You can get the absolute free-electron density, even though only a ratio is plotted. You can then turn it into a purity limit.

The curves are equilibrium model calculations for silicon with $N_d=10^{15}$ cm$^{-3}$ donors, 45.5 meV deep, and $N_a$ acceptors. Call the free-electron density $n$, and its value without acceptors $n_u$. For $N_a\ll N_d$ and most donors still neutral, mass action gives

$$n(n+N_a)=n_u^2.$$

The bracket counts the empty donors: some gave their electron to the band, the others to acceptors. On the steep part of a curve the acceptors dominate, so $nN_a\approx n_u^2$, and the plotted ratio is

$$r=\frac{n}{n_u}\approx\frac{n_u}{N_a}.$$

So **multiply the height of a steep curve by its own acceptor density**, and you have $n_u$.

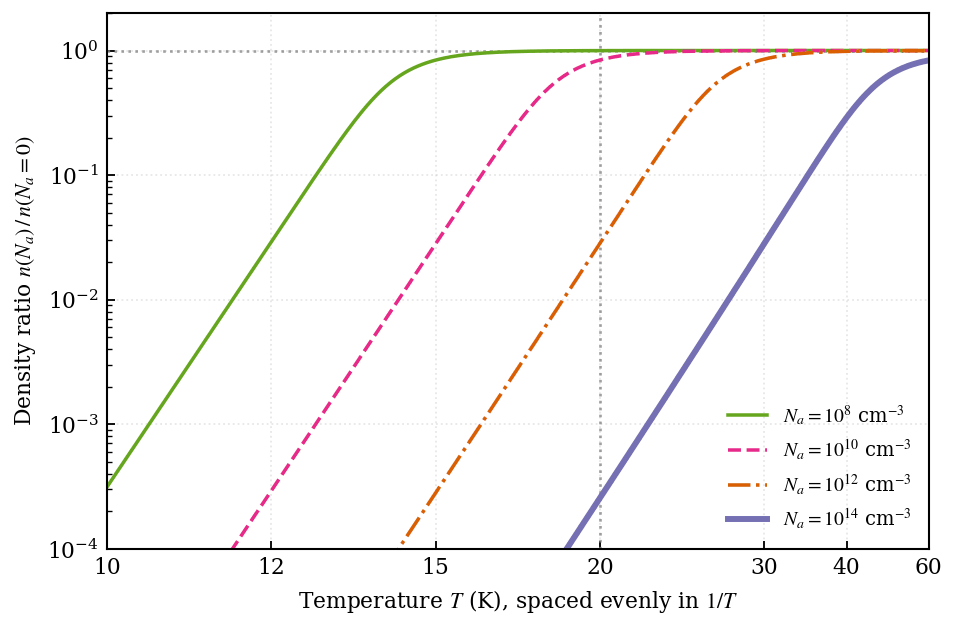

Try it at 20 K. Follow the dotted vertical line to the orange dash-dotted curve, read $r$ on the logarithmic axis, and multiply by $10^{12}$ cm$^{-3}$. I get $n_u\approx3\times10^{10}$ cm$^{-3}$.

The thick curve gives an independent reading on the same vertical line. Multiply its height by $10^{14}$ cm$^{-3}$, then divide by 0.9, because there the acceptors have emptied a tenth of the donors. The two answers should agree within your reading error.

Now the decision. Suppose you can accept losing half the carriers at 20 K. Put $n=n_u/2$ into the first equation:

$$N_a=\tfrac32\,n_u\approx4\text{–}5\times10^{10}\ \text{cm}^{-3}.$$

That is less than one acceptor per 20,000 donors. The limit falls between the dashed and dash-dotted curves, which lie on opposite sides of $r=0.5$ at 20 K.

For another operating temperature, repeat the reading there, using a curve that is still on its straight, steep part. On the plateau $r\approx1$ whatever $n_u$ is, so the height no longer tells you the density. And keep the sample dark: stray light can free electrons that this equilibrium estimate doesn't count.